# Dose noise of a pulsed source behind a trapezoidal slit

In a scanning exposure, a point on the wafer crosses an illuminated slit and collects its dose from a finite number of light pulses. If the pulse energies fluctuate, the dose fluctuates too. We derive the relative standard deviation of that dose for a slit of trapezoidal profile, and we bound the error of the one approximation made on the way. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

All lengths, speeds and fluences (energies per area) refer to the wafer plane.

**P1. Motion.** The wafer moves through the slit at constant speed $v$. A point with wafer coordinate $x$ along the scan has the slit coordinate $y = x - vt$ at time $t$.

**P2. Pulses.** The source fires at the times $t_n = n/f$, where $n$ is an integer and $f$ is the repetition rate. Each pulse is treated as instantaneous. The pulse train covers the whole passage of the point through the slit.

**P3. Slit profile.** Pulse $n$ delivers the fluence $\Phi_n T(y)$, where $\Phi_n$ is proportional to the pulse energy. The profile $T$ is the same for every pulse. It is a symmetric trapezoid of height 1, with full width at half maximum $w$ and two linear ramps, each of length $b$, where $0 < b \le w$:

$$
T(y)=\begin{cases}
1, & |y|\le \dfrac{w-b}{2},\\
\dfrac{1}{b}\left(\dfrac{w+b}{2}-|y|\right), & \dfrac{w-b}{2}<|y|<\dfrac{w+b}{2},\\
0, & |y|\ge \dfrac{w+b}{2}.
\end{cases}
\tag{1}
$$

**P4. Dose.** The dose at a point is the sum of the fluences that the point receives.

**P5. Statistics.** The pulse energies are independent, with a common mean and a common relative standard deviation $s$. Angle brackets denote the average over repeated exposures. We write $\Phi_n=\bar\Phi\,(1+\varepsilon_n)$, so that

$$
\langle\varepsilon_n\rangle=0,\qquad \langle\varepsilon_n\varepsilon_k\rangle=s^2\delta_{nk},
\tag{2}
$$

where $\delta_{nk}$ is 1 for $n=k$ and 0 otherwise. The *relative spread* of a quantity means its standard deviation divided by its mean.

> **Predict.** In terms of $w$ and $b$, how wide is the flat top of the profile, and how wide is its base?

A linear ramp passes through half height at its midpoint. Each ramp therefore extends $b/2$ inward and $b/2$ outward from a half-height point $y=\pm w/2$. The flat top has the width $w-b$ and the base has the width $w+b$. We call the two ends of the base the *feet* and the two ends of the flat top the *shoulders*. At $b=w$ the shoulders meet and the profile is a triangle.

## 2. The dose as a weighted sum

> **Predict.** At which slit coordinates does one wafer point find itself when the pulses arrive?

Between two pulses the wafer advances by the *pulse pitch*

$$
p=\frac{v}{f}.
\tag{3}
$$

By P1 and P2, pulse $n$ finds the point at $y_n=x-np$. The point thus samples the profile on a grid of spacing $p$, and its coordinate $x$ sets the offset of that grid. With the weights $T_n=T(x-np)$, P3 and P4 give

$$
D(x)=\sum_n \Phi_n T_n=\bar\Phi\sum_n T_n+\bar\Phi\sum_n\varepsilon_nT_n .
\tag{4}
$$

The sums may run over all integers, because the weights vanish outside the base. The first term on the right is the same in every exposure. The second carries the noise.

Two ratios will count the pulses:

$$
N=\frac{w}{p},\qquad m=\frac{b}{p}.
$$

Here $N$ is the number of pitches in the half-height width and $m$ is the number in one ramp. Neither has to be an integer, and $m\le N$ by P3.

## 3. Mean and variance

> **Predict.** A pulse that finds the point halfway up a ramp contributes half as much to the mean dose as a pulse on the flat top. What fraction does it contribute to the variance?

Average equation (4). Since $\langle\varepsilon_n\rangle=0$, the second term drops out:

$$
\langle D\rangle=\bar\Phi\,S_1,\qquad S_1(x)=\sum_n T_n .
\tag{5}
$$

Subtract this mean from equation (4), square the difference and average. The square of a sum is a double sum, and equation (2) removes its terms with $n\ne k$:

$$
\begin{aligned}
\operatorname{Var}D&=\bar\Phi^2\sum_n\sum_k T_nT_k\langle\varepsilon_n\varepsilon_k\rangle\\
&=\bar\Phi^2s^2S_2,\qquad S_2(x)=\sum_nT_n^2 .
\end{aligned}
\tag{6}
$$

Each pulse enters the mean with its weight and the variance with the square of its weight. A pulse at half height therefore contributes one quarter as much variance as a pulse on the flat top.

At any point that receives light, the relative dose spread is

$$
\sigma(x)=\frac{\sqrt{\operatorname{Var}D}}{\langle D\rangle}=s\,\frac{\sqrt{S_2}}{S_1}.
\tag{7}
$$

Equation (7) follows from the premises without approximation. It uses the two moments in equation (2) and no further property of the energy distribution. The mean fluence $\bar\Phi$ has cancelled. A mask pattern that multiplies every pulse at the given wafer point by one and the same positive factor cancels in the same way.

> **Predict.** Suppose that P5 were replaced by the opposite premise, with all pulses of an exposure sharing the same error. What would the spread be?

Then $\langle\varepsilon_n\varepsilon_k\rangle=s^2$ for every pair of pulses. The double sum would equal $s^2S_1^2$, and the relative spread would be $s$ for any number of pulses. The reduction of the spread in equation (7) comes from the vanishing of the cross terms.

## 4. From sums to integrals

For a function $g$ sampled at spacing $p$, the quantity $p\sum_n g(y_n)$ is a Riemann sum for the integral of $g$. We replace the two sums by

$$
S_1\approx\frac1p\int T\,dy,\qquad S_2\approx\frac1p\int T^2\,dy ,
\tag{8}
$$

with the integrals taken over the whole line. Section 5 bounds the error of this replacement.

> **Predict.** Which of the two integrals depends on the ramp length when $w$ is held fixed? Does it rise or fall as the ramps lengthen?

Let $\xi$ be the distance from a foot toward the centre, so that $T=\xi/b$ on the ramp. The flat top contributes its width $w-b$ to both integrals, and the two ramps contribute equally. The first integral is

$$
\int T\,dy=(w-b)+2\int_0^b\frac{\xi}{b}\,d\xi=(w-b)+b=w .
\tag{9}
$$

The second is

$$
\int T^2\,dy=(w-b)+2\int_0^b\frac{\xi^2}{b^2}\,d\xi=(w-b)+\frac{2b}{3}=w-\frac b3 .
\tag{10}
$$

The area under $T$ is independent of $b$, because the ramps restore the length $b$ that the flat top loses. In the area under $T^2$ they restore $2b/3$, which leaves a deficit of $b/3$.

> **Predict.** Insert these integrals into equation (7). With what power does the pitch appear?

We have $S_1\approx w/p$ and $S_2\approx(w-b/3)/p$. The numerator of equation (7) brings a factor $p^{-1/2}$, and division by $S_1$ brings a factor $p$. Calling the resulting approximation $\sigma_0$, we obtain

$$
\boxed{\;\sigma_0=s\,\frac{\sqrt{p\,(w-b/3)}}{w}=\frac{s}{\sqrt N}\sqrt{1-\frac{b}{3w}}\;}
\tag{11}
$$

In the same approximation the mean dose is

$$
D_0=\bar\Phi\,\frac wp=\frac{\bar\Phi\,wf}{v}.
\tag{12}
$$

The position $x$ appears in neither expression. The dependence of the mean and the spread on $x$ is contained in the difference between the sums and the integrals.

## 5. How many pulses are enough?

> **Predict.** Join neighbouring samples of $T$ by straight lines. Where does the area under this polygon differ from the area under $T$?

The polygon coincides with $T$ on every grid interval in which $T$ is straight. The difference arises in the intervals that contain a foot or a shoulder. We therefore express the error through the second derivative.

Let $g$ stand for $T$ or $T^2$. Both are continuous, piecewise smooth and zero outside the base. At a corner, $g''$ is understood to contain a delta function whose weight is the jump in slope. On one grid interval, from a sample position $a$ to $a+p$, define

$$
K(y)=\tfrac12\,(y-a)(a+p-y).
$$

This parabola vanishes at both ends and has its maximum $p^2/8$ in the middle. Its slope is $p/2$ at the left end and $-p/2$ at the right end, and $K''=-1$. Two integrations by parts give

$$
\int_a^{a+p}K g''\,dy=\frac p2\,\bigl[g(a)+g(a+p)\bigr]-\int_a^{a+p}g\,dy .
$$

Repeat $K$ with period $p$ and add the equations for all intervals. Each sample belongs to two intervals, so

$$
p\sum_n g(y_n)-\int g\,dy=\int K g''\,dy .
\tag{13}
$$

The slope $g'$ vanishes on both sides of the slit, so the integral of $g''$ is zero. The positive and negative parts of $g''$ therefore have total weights of equal magnitude, which we call $W$. Since $0\le K\le p^2/8$, the positive part adds between 0 and $p^2W/8$ to the right side of equation (13), and the negative part subtracts an amount in the same range. Dividing by $p$ gives

$$
\left|\sum_n g(y_n)-\frac1p\int g\,dy\right|\le\frac{pW}{8}.
\tag{14}
$$

> **Predict.** Find $W$ for $g=T$ and for $g=T^2$. Does $T^2$ have corners at the feet?

For $g=T$, the slope jumps by $+1/b$ at each foot and by $-1/b$ at each shoulder. Hence $W=2/b$.

For $g=T^2$, the slope is $2TT'$. It is continuous at the feet, where $T=0$, and it jumps by $-2/b$ at each shoulder. Along each ramp $g''=2/b^2$, which integrates to $2/b$. Hence $W=4/b$.

With $m=b/p$, equation (14) becomes

$$
|S_1-N|\le\frac{1}{4m},\qquad \left|S_2-\left(N-\frac m3\right)\right|\le\frac{1}{2m}.
\tag{15}
$$

The relative errors of the two sums are thus at most

$$
\eta_1=\frac{1}{4mN},\qquad \eta_2=\frac{1}{2m\,(N-m/3)} .
$$

Because $N\ge m$, we have $\eta_1\le 1/(4m^2)$ and $\eta_2\le 3/(4m^2)$, and both are below 1 for $m\ge1$. In that range, inserting the extreme values of the sums into equation (7) gives

$$
\frac{\sqrt{1-\eta_2}}{1+\eta_1}\le\frac{\sigma(x)}{\sigma_0}\le\frac{\sqrt{1+\eta_2}}{1-\eta_1}.
\tag{16}
$$

These bounds hold at every $x$, and they approach 1 at least as fast as $1/m^2$ approaches zero. Equation (11) is therefore valid under P1 to P5 when many pulses fall on each ramp, $b\gg p$. The first inequality in (15) also shows that the mean dose at any point differs from $D_0$ by at most the fraction $\eta_1$.

## 6. A check by direct summation

Let $N$ and $m$ be positive integers. Let $up$, with $0\le u<1$, be the distance from the left foot to the first sample at or beyond it. The rising ramp then holds $m$ samples with the weights

$$
q_j=\frac{j+u}{m},\qquad j=0,\dots,m-1 .
$$

The flat top holds $N-m$ samples of weight 1.

> **Predict.** What is the weight of the sample that lies $N$ pitches beyond sample $j$? What follows for $S_1$?

The falling ramp begins a distance $w=Np$ beyond the left foot, so that sample has the weight $1-q_j$. The ramp samples form $m$ pairs, each with total weight 1. Thus $S_1=(N-m)+m=N$ at every offset $u$.

For the squares, each pair gives $q_j^2+(1-q_j)^2=1-2q_j(1-q_j)$. The sums of the first integers and of their squares give

$$
\sum_j q_j=\frac{m-1}{2}+u,
$$

$$
\sum_j q_j^2=\frac1m\left[\frac{(m-1)(2m-1)}{6}+(m-1)u+u^2\right].
$$

Their difference is $m/6-(u^2-u+1/6)/m$. Therefore

$$
S_2=N-2\sum_jq_j(1-q_j)=N-\frac m3+\frac2m\left(u^2-u+\frac16\right).
\tag{17}
$$

The first two terms reproduce the integral (10) divided by $p$. The last term averages to zero over $u$ and lies between $-1/(6m)$ and $1/(3m)$, inside the bound (15). In this case the mean dose is uniform along the scan, while the variance still varies with period $p$.

## 7. What the ramps do

A sum of $M$ equally weighted pulses has, by equation (7), the relative spread $s/\sqrt M$. We define the *effective pulse number* as the value of $M$ that reproduces equation (11):

$$
N_{\mathrm{eff}}=\frac{s^2}{\sigma_0^2}=\frac{N}{1-b/(3w)} .
\tag{18}
$$

> **Predict.** The base spans $N+m$ pitches. Where does $N_{\mathrm{eff}}$ lie in relation to $N$ and $N+m$?

Put $r=b/w$, so that $N+m=N(1+r)$ and $0<r\le1$. The denominator in equation (18) is below 1, so $N_{\mathrm{eff}}>N$. Also,

$$
(1+r)\left(1-\frac r3\right)=1+\frac{r(2-r)}{3}>1,
$$

so $N_{\mathrm{eff}}<N+m$. The effective number lies between the two counts. At fixed $w$, $p$ and $s$, longer ramps leave $D_0$ unchanged and lower the spread. For the triangle, $b=w$, the spread is $\sqrt{2/3}$ times $s/\sqrt N$.

> **Predict.** Do longer ramps also lower the spread if the base width $L=w+b$ is held fixed instead?

Substitute $w=L-b$ in equation (11) and differentiate at fixed $L$, $p$ and $s$:

$$
\sigma_0^2=s^2p\,\frac{L-4b/3}{(L-b)^2},\qquad
\frac{\partial\sigma_0^2}{\partial b}=\frac{2s^2p}{3}\,\frac{L-2b}{(L-b)^3}.
$$

The condition $b\le w$ means $b\le L/2$, and the derivative is positive for $b<L/2$. At fixed base width, longer ramps raise the spread. The sign of the effect depends on which width is held fixed.

## 8. Dose and scan speed

> **Predict.** By equation (12), the dose can be doubled by doubling the pulse energy or by halving the scan speed. With $s$, $f$, $w$ and $b$ unchanged, which choice lowers the relative spread?

Equation (11) does not contain $\bar\Phi$, so doubling the pulse energy leaves $\sigma_0$ unchanged. Halving the speed halves the pitch and divides $\sigma_0$ by $\sqrt2$.

For a required dose $D_0$, equation (12) fixes the speed as $v=\bar\Phi wf/D_0$ and the pulse number as $N=D_0/\bar\Phi$. Equation (11) then reads

$$
\sigma_0=s\sqrt{\frac{\bar\Phi}{D_0}\left(1-\frac{b}{3w}\right)} .
\tag{19}
$$

When the dose is raised by slowing the scan, the relative spread falls as $D_0^{-1/2}$. The absolute standard deviation $\sigma_0D_0$ rises as $D_0^{1/2}$.

A requirement $\sigma_0\le\sigma_*$ sets an upper limit on the speed. Squaring equation (11) and inserting $p=v/f$ gives

$$
v\le v_{\max}=\frac{f\,w^2}{w-b/3}\left(\frac{\sigma_*}{s}\right)^2 .
\tag{20}
$$

## 9. Numerical illustration: a high-dose contact layer

Take a model scanner with the following assumed parameters:

- repetition rate $f$ = 6 kHz;
- slit width at half maximum $w$ = 6 mm and ramp length $b$ = 2 mm;
- mean pulse fluence on the flat top $\bar\Phi$ = 0.6 mJ/cm²;
- relative spread of the pulse energies $s$ = 4 %.

A contact layer is to receive 80 mJ/cm², and a reference exposure receives 32 mJ/cm². The higher dose is obtained by reducing the scan speed, with all the parameters above unchanged. The relative dose spread is required to stay below $\sigma_*$ = 0.4 %. The results that follow are those of this model.

> **Predict.** The dose rises by a factor of 2.5. By what factors do the speed and the relative spread change?

By equation (12), the speed is divided by 2.5. By equation (19), the relative spread is divided by the square root of that factor, 1.58. Equations (3), (11), (12) and (18) give the individual values.

| Quantity | Reference exposure | Contact layer |
|---|---|---|
| Scan speed $v$ (mm/s) | 675 | 270 |
| Pulse pitch $p$ (mm) | 0.1125 | 0.0450 |
| Pitches in the half-height width, $N$ | 53.3 | 133.3 |
| Pitches in one ramp, $m$ | 17.8 | 44.4 |
| Effective pulse number $N_{\mathrm{eff}}$ | 60.0 | 150.0 |
| Relative spread $\sigma_0$ (%) | 0.516 | 0.327 |
| Standard deviation $\sigma_0D_0$ (mJ/cm²) | 0.165 | 0.261 |

For the contact layer, $s/\sqrt N$ is 0.346 %. The ramp factor $\sqrt{1-b/(3w)}$ = 0.943 lowers this to the tabulated 0.327 %.

> **Predict.** Are 44.4 pitches per ramp enough for equation (11) to decide whether the requirement is met at every point?

By the bounds (16), the ratio $\sigma(x)/\sigma_0$ differs from 1 by at most 9.0 × 10⁻⁵ for the contact layer and by at most 5.6 × 10⁻⁴ for the reference exposure. As a check, summing the weights of the contact layer pulse by pulse at $x=0$ gives $S_1$ = 133.330 and $S_2$ = 118.515. Equation (7) then yields 0.326602 %, against 0.326599 % from equation (11), a difference within the bound. In both exposures the bound is too small to carry the spread across $\sigma_*$.

How fast may the wafer move before the spread exceeds $\sigma_*$? The plot shows equation (11) against the scan speed at fixed $f$ = 6 kHz, $w$ = 6 mm and $s$ = 4 %, for the model slit with $b$ = 2 mm and for the triangle $b=w$, together with $s/\sqrt N$, which omits the ramp factor. All three curves rise as $\sqrt v$, longer ramps move the crossing with $\sigma_*$ to a higher speed, and the model slit reaches the limit between the points that mark the contact layer at 270 mm/s and the reference exposure at 675 mm/s.

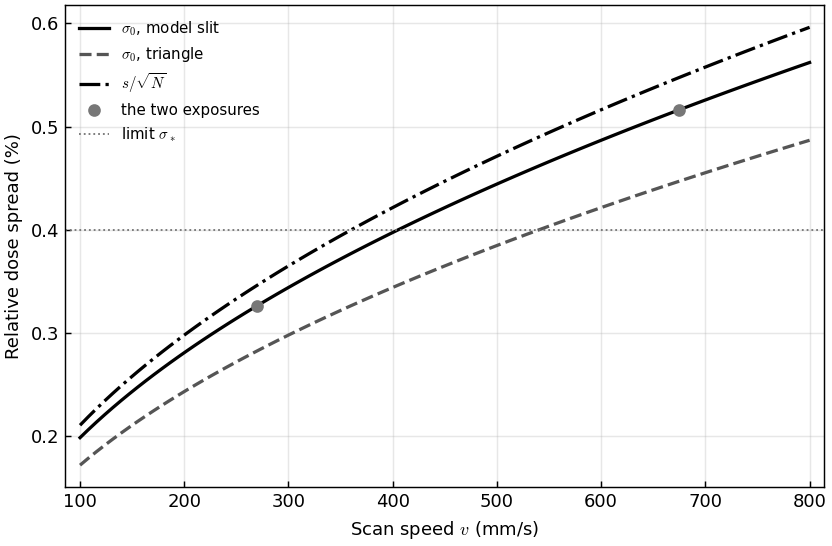

Equation (20) gives the speed limit $v_{\max}$ = 405 mm/s. The reference exposure runs faster than this and exceeds the allowed spread. The contact layer, scanned at 270 mm/s, meets the requirement at every point, with a relative dose spread of **0.327 %**.